TEMPERATURE EXPONENT OF THE TST PREFACTOR: SOLUTION KEY

Question. (a) Find the exponent n in k = A T^n exp(−E/RT) for a bimolecular gas reaction in conventional transition-state theory, with frozen and with classical vibrations. (b) Evaluate n for five combinations of reactants and transition state. (c) Find the exponent that a three-parameter fit gives for a model of OH + H2.

PREMISES AND CONVENTIONS

P1. The reaction is A + B → products in an ideal gas, and k is expressed in concentration units. With Q the partition functions per unit volume,

k = (kB T/h) · [Q‡/(Q_A Q_B)] · exp(−E0/RT).   (1)

Q‡ omits the reaction coordinate. The transmission coefficient is 1.

P2. E0 is the molar energy from the zero-point level of the reactants to that of the transition state. Vibrational partition functions are counted from these zero-point levels.

P3. Each Q is a product of translational, rotational, vibrational and electronic factors. Translation and rotation are classical, vibrations are harmonic, and structures, symmetry numbers σ and electronic factors do not depend on T.

P4. The number of rotational degrees of freedom is r = 0 for an atom, 2 for a linear species and 3 for a nonlinear one. The number of vibrations is v, without the reaction coordinate in the transition state. Define

Δr = r‡ − r_A − r_B,   Δv = v‡ − v_A − v_B.

PART (a): DERIVATION

Step 1. Translation. Each momentum component contributes the Gaussian integral

∫ exp(−p²/2m kB T) dp = (2πm kB T)^(1/2), from −∞ to ∞.

Three components, divided by h³, give

q_trans/V = (2πm kB T/h²)^(3/2) ∝ T^(3/2).   (2)

Step 2. Rotation. For a linear rotor the energy is (p_θ² + p_φ²/sin²θ)/2I. The momentum integral is 2πI kB T sinθ, and the integral of sinθ over the angles is 4π. Hence

q_rot = 8π² I kB T/(σh²) ∝ T.   (3)

For a nonlinear rotor the energy is L_a²/2I_a + L_b²/2I_b + L_c²/2I_c. The momenta conjugate to the Euler angles satisfy dp_θ dp_φ dp_χ = sinθ dL_a dL_b dL_c, and the integral of sinθ over the three angles is 8π². Hence

q_rot = (8π²/σh³) (2π kB T)^(3/2) (I_a I_b I_c)^(1/2) ∝ T^(3/2).   (4)

With q_rot = 1 for an atom, all three cases read q_rot ∝ T^(r/2).

Step 3. Vibration. A mode of frequency ν has Θ = hν/kB. Its levels, counted from the zero-point level, form a geometric series:

q_vib = Σ exp(−jΘ/T) = 1/(1 − exp(−Θ/T)), j = 0, 1, 2, …   (5)

Step 4. Assembly. The powers of T in (1), apart from vibration, are 1 from kB T/h, 3/2 − 3/2 − 3/2 = −3/2 from translation, and Δr/2 from rotation. Therefore

k = C T^[(Δr − 1)/2] · Φ(T) · exp(−E0/RT),   (6)

Φ = Π_react (1 − exp(−Θ/T)) / Π‡ (1 − exp(−Θ/T)),

where C does not depend on T.

Step 5. Frozen vibrations. When Θ/T → ∞ for every mode, Φ → 1. Thus

n_frozen = (Δr − 1)/2, with E = E0.   (7)

Step 6. Classical vibrations. Let V0 be the molar potential energy of the saddle point minus that of the reactant minima. Each mode has the molar zero-point energy RΘ/2, so

E0 = V0 + (R/2)(Σ‡ Θ − Σ_react Θ).   (8)

Use the identity 1/(1 − e^(−u)) = e^(u/2)/(2 sinh(u/2)) with u = Θ/T. The factors e^(u/2) cancel the zero-point terms of (8), which leaves

Φ exp(−E0/RT) = exp(−V0/RT) · Π_react 2 sinh(Θ/2T) / Π‡ 2 sinh(Θ/2T).   (9)

When Θ/T → 0 for every mode, 2 sinh(Θ/2T) → Θ/T. Each mode of the transition state then supplies a factor T, and each reactant mode a factor 1/T:

n_classical = (Δr − 1)/2 + Δv, with E = V0.   (10)

Step 7. Counting modes. A reactant with N atoms has 3N = 3 + r + v. The transition state has 3(N_A + N_B) = 3 + r‡ + v‡ + 1, the last 1 being the reaction coordinate. Subtraction gives

Δv = (3N_A + 3N_B − 4 − r‡) − (3N_A − 3 − r_A) − (3N_B − 3 − r_B) = 2 − Δr.   (11)

Insertion in (10) gives

n_classical = (3 − Δr)/2 = 1 − n_frozen.   (12)

Step 8. Activation energy. Define Ea = RT² d(ln k)/dT. For k = A T^n exp(−E/RT) with constant A, n and E,

Ea = E + nRT.   (13)

So Ea = E0 + n_frozen RT in the frozen limit and Ea = V0 + n_classical RT in the classical limit.

PART (b): THE FIVE CASES

Reactants and transition state (TS) | Δr | Δv | n_frozen | n_classical
atom + atom, linear TS | 2 | 0 | 1/2 | 1/2
atom + diatom, linear TS | 0 | 2 | −1/2 | 3/2
atom + diatom, bent TS | 1 | 1 | 0 | 1
diatom + diatom, nonlinear TS | −1 | 3 | −1 | 2
two nonlinear molecules, nonlinear TS | −3 | 5 | −2 | 3

In each row the two exponents add up to 1, as (12) requires.

PART (c): A MODEL OF OH + H2

Take OH + H2 → H2O + H with a nonlinear transition state. This is the fourth row: n_frozen = −1 and n_classical = 2. Between the limits, differentiate (6). For one mode,

T² d/dT [−ln(1 − exp(−Θ/T))] = Θ/(exp(Θ/T) − 1).

With u(T) = RΘ/(exp(Θ/T) − 1), the molar thermal energy of a mode above its zero-point level, this gives

Ea(T) = E0 − RT + Σ‡ u(T) − Σ_react u(T).   (14)

All wavenumbers of the model are assumed. The reactants have 3700 cm⁻¹ (OH) and 4400 cm⁻¹ (H2). The transition state has 3700, 2500, 1200, 700 and 600 cm⁻¹. The OH stretch is the same on both sides and cancels in (14). For the other modes Θ = hcν̃/kB, where ν̃ is the wavenumber, and u is evaluated at T1 = 300 K and T2 = 1500 K:

Mode (cm⁻¹) | Θ (K) | u(T1) (kJ/mol) | u(T2) (kJ/mol)
H2, 4400 | 6330 | 3.60 × 10⁻⁸ | 0.785
TS, 2500 | 3600 | 1.86 × 10⁻⁴ | 2.99
TS, 1200 | 1730 | 0.0456 | 6.64
TS, 700 | 1010 | 0.302 | 8.75
TS, 600 | 863 | 0.428 | 9.23

Adding the four TS entries, subtracting the H2 entry and subtracting RT gives

Ea(T1) − E0 = −1.72 kJ/mol,
Ea(T2) − E0 = 14.4 kJ/mol.

Let the fit k = A T^n exp(−E/RT) reproduce Ea at both temperatures. By (13) its activation energy is linear in T with slope nR, so

n = [Ea(T2) − Ea(T1)]/[R(T2 − T1)] = 1.61.

The energy parameter of the same fit follows from (13) at T1:

E − E0 = [Ea(T1) − E0] − nRT1 = −5.74 kJ/mol.

How closely does the fit follow the activation energy of the model between and beyond the two temperatures at which they are matched? The plot shows Ea − E0 against T from (14), with the wavenumbers of the table held fixed, together with the straight line of the fit and the frozen limit −RT. The model first follows the frozen limit and then bends upward, so it lies below the fit between T1 = 300 K and T2 = 1500 K and above it outside this interval.

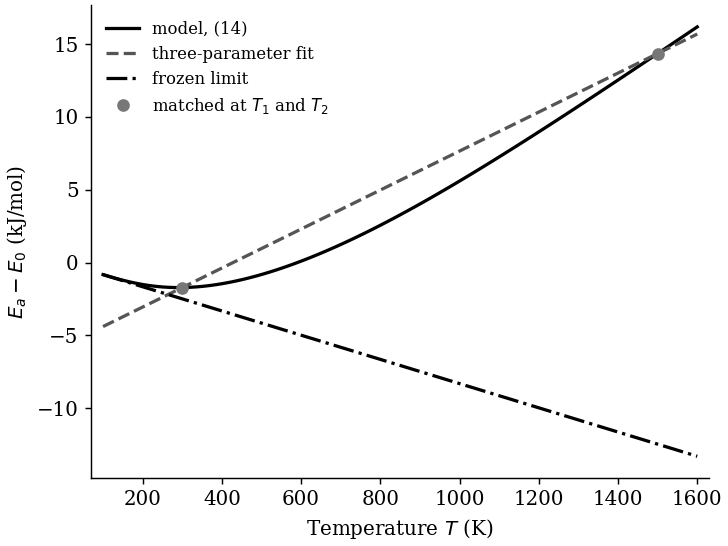

Answer. The model gives a fitted exponent n = 1.61 between 300 K and 1500 K. It lies between 1.5 and 2, above the frozen value −1 and below the classical value 2. The rise above −1 comes from the thermal excitation of the transition-state vibrations, and the fitted E lies below E0.